# Mott's s–d correction to the Nordheim parabola in Pt–Au

**Student:** For a quenched Pt–Au solid solution I would write the residual resistivity as a parabola, $\rho_0=A\,c(1-c)$, with $c$ the atomic fraction of gold. It is symmetric about $c=1/2$. Why should d states spoil that?

**Lecturer:** Because a d hole sits on a platinum site, and the final states of a scattering event then distinguish the two species. Let me state the model first. It is a model of a Pt–Au solution, and everything we conclude is subject to these premises.

1. The temperature is zero. The $N$ lattice sites are occupied independently, by Au with probability $c$ and by Pt with probability $1-c$. The atomic volume $\Omega$ is fixed.
2. Current is carried by s electrons in a parabolic band of mass $m$. In the averaged crystal their states are $|k\rangle=N^{-1/2}\sum_i e^{i\mathbf k\cdot\mathbf R_i}|s_i\rangle$.
3. The d states at the Fermi energy $E_F$ have amplitude on Pt sites alone: $|f\rangle=\sum_{i\in \mathrm{Pt}}a_i|d_i\rangle$, with $\sum_i|a_i|^2=1$. They have zero velocity. Their phases on different sites are uncorrelated with each other and with the s waves.
4. Scattering is by the deviation of the site potential from its average, on site, to second order (golden rule), and it conserves spin.
5. Each Pt atom contributes ten valence electrons and each Au atom eleven. The d shells of Au are full. As long as there are d holes, the number of s electrons per atom stays at its value in pure Pt, called $c_0$, with $1/2<c_0<1$.
6. The d density of states per Pt atom keeps a parabolic-band edge, $K\sqrt{E_t-E}$ below the top $E_t$, with $K$ independent of $c$.

The charge of the electron is $-e$ with $e>0$. The densities of states $n_s$ (per atom) and $n_d$ (per Pt atom) are taken at $E_F$ for one spin direction.

## The s–s channel

**Student:** Fine. Start with the parabola, so that I can see where the symmetry comes from.

**Lecturer:** The average site potential is $\bar V=(1-c)V_{\rm Pt}+cV_{\rm Au}$. The deviations are therefore

$$V_{\rm Pt}-\bar V=c\,(V_{\rm Pt}-V_{\rm Au}),\qquad V_{\rm Au}-\bar V=-(1-c)(V_{\rm Pt}-V_{\rm Au}).$$

Let $\Delta=\langle s|V_{\rm Pt}-V_{\rm Au}|s\rangle$ on one site. Then

$$\langle k'|U|k\rangle=\frac1N\sum_i u_i\,e^{i(\mathbf k-\mathbf k')\cdot\mathbf R_i},$$

where $u_i=c\Delta$ on Pt and $u_i=-(1-c)\Delta$ on Au. The mean of $u_i$ is $(1-c)c\Delta-c(1-c)\Delta=0$. Independent occupation makes $\langle u_iu_j\rangle=0$ for $i\ne j$, so only the $N$ diagonal terms survive:

$$\langle|\langle k'|U|k\rangle|^2\rangle=\frac{\Delta^2}{N}\left[(1-c)c^2+c(1-c)^2\right]=\frac{\Delta^2}{N}\,c(1-c).$$

There are $Nn_s$ final states per unit energy with the same spin, hence

$$\frac1{\tau_{ss}}=\frac{2\pi}{\hbar}\,\Delta^2 n_s\,c(1-c).$$

The symmetry comes from adding two lopsided pieces: $c^2(1-c)$ from the Pt sites and $c(1-c)^2$ from the Au sites.

## The s–d channel

**Student:** Then I multiply the same $c(1-c)$ by a larger density of states, and the parabola is taller but still symmetric up to that density.

**Lecturer:** You would be counting the Au sites, where the final state has no amplitude. Let $w=\langle d|V_{\rm Pt}-V_{\rm Au}|s\rangle$ on one site, with $w^2$ understood as its mean square over the d orbitals. Premise 3 leaves

$$\langle f|U|k\rangle=\frac{c\,w}{\sqrt N}\sum_{i\in\mathrm{Pt}}a_i^*\,e^{i\mathbf k\cdot\mathbf R_i}.$$

**Student:** The square has cross terms between different Pt sites.

**Lecturer:** Their phases are uncorrelated by premise 3, so they average to zero. The diagonal terms give $\sum_i|a_i|^2=1$, and

$$\langle|\langle f|U|k\rangle|^2\rangle=\frac{c^2w^2}{N}.$$

There are $N(1-c)$ Pt atoms, so the number of d states per unit energy and spin is $N(1-c)n_d$. The rate is

$$\frac1{\tau_{sd}}=\frac{2\pi}{\hbar}\,w^2\,c^2(1-c)\,n_d.$$

**Student:** That bothers me. Pure Pt has the most d holes, yet the first gold atoms cause no s–d scattering to first order in $c$?

**Lecturer:** Correct within the model. A lone Au atom carries the full deviation, but no d hole can be reached there. The Pt sites can be reached, but each deviates by a fraction $c$, which enters squared. Near $c=0$ the resistivity therefore rises with the slope of the s–s term, and the s–d term begins as $c^2$.

## From rates to resistivity

**Student:** A scattering rate is not yet a resistivity. Electrons also come back from the d states.

**Lecturer:** Let us solve the Boltzmann equation then. Write the distribution as $f_0+(-\partial f_0/\partial E)\,\phi$. In a field $\mathbf E$, an s state obeys

$$e\,\mathbf E\cdot\mathbf v_k=\sum_{k'}W_{kk'}(\phi_{k'}-\phi_k)+\sum_f W_{kf}(\phi_f-\phi_k).$$

Both averaged squared matrix elements are independent of the direction of $\mathbf k$. Try a $\phi_k$ that is odd in $\mathbf k$. The s–s return term $\sum_{k'}W_{kk'}\phi_{k'}$ then vanishes. A d state has zero velocity, so the field does not drive it, and its balance is solved by $\phi_f=0$, because the supply from the s states also averages to zero. What remains is

$$\phi_k=-e\tau\,\mathbf E\cdot\mathbf v_k,\qquad \frac1\tau=\frac1{\tau_{ss}}+\frac1{\tau_{sd}},$$

which is odd, as supposed. The current density is

$$\mathbf j=-\frac{2e}{V}\sum_k\mathbf v_k\left(-\frac{\partial f_0}{\partial E}\right)\phi_k=e^2\tau\,D(E_F)\,\frac{v_F^2}{3}\,\mathbf E .$$

Here $V$ is the volume of the crystal, $v_F$ the Fermi velocity and $D(E_F)$ the s density of states per volume for both spins; the factor $1/3$ is the angular average of $\cos^2\theta$. For a parabolic band with electron density $n$ and $E_F$ measured from its bottom, $D=3n/(2E_F)$ and $v_F^2=2E_F/m$. The product is $n/m$, so $\rho_0=m/(ne^2\tau)$. With $n=c_0/\Omega$,

$$\boxed{\;\rho_0=A\,c(1-c)+B\,c^2(1-c)\,n_d\;}$$

$$A=\frac{2\pi m\Omega}{\hbar c_0e^2}\,\Delta^2n_s,\qquad B=\frac{2\pi m\Omega}{\hbar c_0e^2}\,w^2 .$$

## How the d density disappears

**Student:** Now $n_d$. I would say there are $c_0-c$ holes, so $n_d\propto(c_0-c)^{1/3}$.

**Lecturer:** Holes per what?

**Student:** Per atom of alloy.

**Lecturer:** And $n_d$ is counted per Pt atom, so the count has to be converted. Let $h$ be the number of holes per Pt atom. The alloy has $10+c$ valence electrons per atom. The d shells hold $10-(1-c)h$ of them, and the s band holds $c_0$. Therefore

$$10+c=10-(1-c)h+c_0\quad\Rightarrow\quad (1-c)h=c_0-c .$$

Your $c_0-c$ is the left-hand side. Per Pt atom the holes number

$$h=\frac{c_0-c}{1-c}.$$

Next, premise 6. With $\varepsilon=E_t-E_F$ and both spins,

$$h=2\int_0^{\varepsilon}K\sqrt{z}\,dz=\frac43K\varepsilon^{3/2},\qquad n_d=K\varepsilon^{1/2}=K^{2/3}\left(\frac{3h}{4}\right)^{1/3}.$$

In pure Pt $h=c_0$; call the density there $n_{d0}$. Dividing the two cases removes $K$:

$$n_d=n_{d0}\left[\frac{c_0-c}{c_0(1-c)}\right]^{1/3},\qquad 0\le c\le c_0 .$$

Your cube root of $c_0-c$ survives and drives $n_d$ to zero at $c_0$. The factor $(1-c)^{-1/3}$ records that fewer Pt atoms share the holes.

**Student:** And beyond $c_0$?

**Lecturer:** The d shells are full, so the s–d channel is closed. Charge balance now gives $c$ s electrons per atom in place of $c_0$. The prefactor of $\rho_0$ varies as $1/c$, and $n_s$ of a parabolic band varies as the cube root of the electron density, thus as $c^{1/3}$. With $\Delta$ and $m$ unchanged,

$$\rho_0=A\left(\frac{c_0}{c}\right)^{2/3}c(1-c),\qquad c_0\le c\le1 .$$

The two branches agree at $c_0$.

## Which way does the maximum move?

**Student:** The d holes are at the Pt end, so the maximum must move towards Pt.

**Lecturer:** Test it. For $c<c_0$ the s–d term is proportional to

$$g(c)=c^2(1-c)^{2/3}(c_0-c)^{1/3}.$$

Its logarithmic derivative is

$$\frac{g'}{g}=\frac2c-\frac{2}{3(1-c)}-\frac{1}{3(c_0-c)} .$$

Multiply by the positive quantity $3c(1-c)(c_0-c)$. The sign of $g'$ is then the sign of

$$P(c)=9c^2-(7+8c_0)c+6c_0 .$$

Since $P(0)=6c_0>0$ and $P(c_0)=c_0^2-c_0<0$, this upward parabola has one root between $0$ and $c_0$, the smaller one:

$$c_d=\frac{7+8c_0-\sqrt{(7+8c_0)^2-216\,c_0}}{18}.$$

So $g$ rises up to $c_d$ and falls from there to $c_0$. To compare $c_d$ with the Nordheim maximum, evaluate

$$P(1/2)=2c_0-\frac54 .$$

For $c_0<5/8$ this is negative, so $c_d<1/2$. For $c_0>5/8$ it is positive, and $c_d>1/2$.

**Student:** So my argument fails for a large hole count?

**Lecturer:** It does. The weight $c^2$ pulls towards gold, and the loss of holes pulls towards platinum. They balance at $c_0=5/8$.

**Student:** You have located the maximum of the s–d term, not of the sum.

**Lecturer:** Below both $c_d$ and $1/2$ the two terms rise together, and above both, up to $c_0$, they fall together. If $c_d\ne1/2$, one term still has a nonzero slope at each of these two points, so the highest point on $[0,c_0]$ lies strictly between them. On the branch above $c_0$, $\rho_0\propto c^{1/3}(1-c)$, whose derivative is negative for $c>1/4$. Since $c_0>1/2$, that branch falls throughout, and the highest point on $[0,c_0]$ is the highest for all compositions.

## Numbers for a model Pt–Au solution

**Student:** Give me one case with numbers.

**Lecturer:** All parameters here are assumed, so the resistivities belong to the model. Take $c_0=$ 0.55, $\Omega=$ 15 Å$^3$, $m$ equal to the free-electron mass, $\Delta=$ 1 eV, $w=$ 0.5 eV and $n_{d0}=$ 1 eV$^{-1}$ per Pt atom and spin.

The s electrons have

$$k_F=\left(\frac{3\pi^2c_0}{\Omega}\right)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad n_s=\frac{3c_0}{4E_F}.$$

This gives $E_F=$ 4.02 eV above the bottom of the s band and $n_s=$ 0.102 eV$^{-1}$ per atom and spin. The coefficients are $A=$ 94.7 µΩ cm and $Bn_{d0}=$ 231 µΩ cm.

The s–d term peaks at $c_d=$ 0.448. Setting the slope of the sum to zero,

$$A(1-2c)+B\frac{d}{dc}\left[c^2(1-c)n_d\right]=0,$$

puts the maximum of $\rho_0$ at $c=$ 0.457.

| $c$ | s–s part (µΩ cm) | s–d part (µΩ cm) | $\rho_0$ (µΩ cm) |
|---|---|---|---|
| 0.2 | 15.2 | 6.85 | 22.0 |
| 0.4 | 22.7 | 17.0 | 39.8 |
| 0.457 | 23.5 | 17.8 | 41.3 |
| 0.8 | 11.8 | 0 | 11.8 |

**Student:** The first and last rows have the same $c(1-c)$, but their resistivities differ.

**Lecturer:** Two steps of the derivation account for it. At $c=$ 0.2 the s–d channel is open, while at $c=$ 0.8 it is closed. The gold-rich alloy also has more s electrons, which lowers its s–s part by the factor $(c_0/c)^{2/3}$. Together they make the platinum-rich alloy the more resistive one, by a factor of 1.86. Since $c_0<5/8$ here, the maximum lies on the platinum side of $c=1/2$, where it reaches 41.3 µΩ cm.

The maximum of $\rho_0$ crosses from the platinum side of $c=1/2$ to the gold side at $c_0=5/8$, and on both sides of the crossing it lies between $c_d$ and $1/2$. The curves show the two positions as $c_0$ is varied, with $m$ equal to the free-electron mass and $\Omega=$ 15 Å$^3$, $\Delta=$ 1 eV, $w=$ 0.5 eV and $n_{d0}=$ 1 eV$^{-1}$ held fixed.

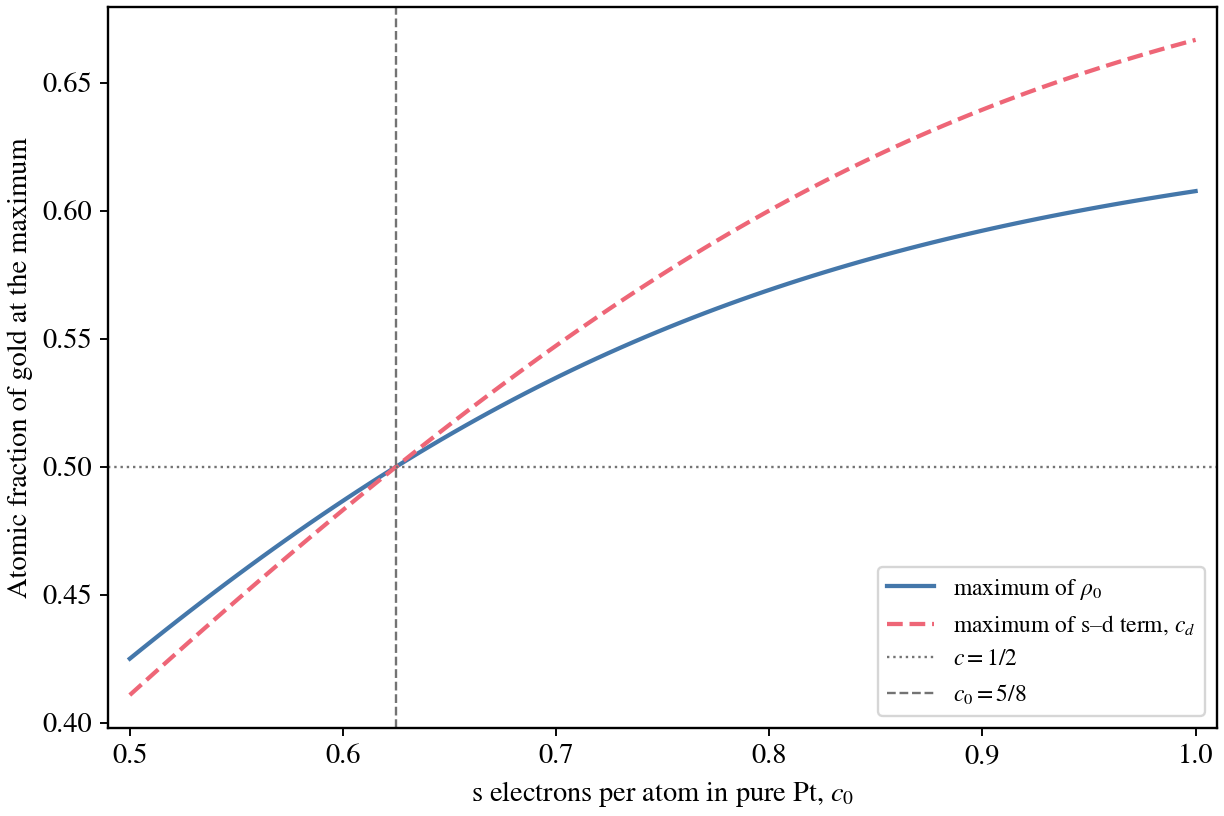

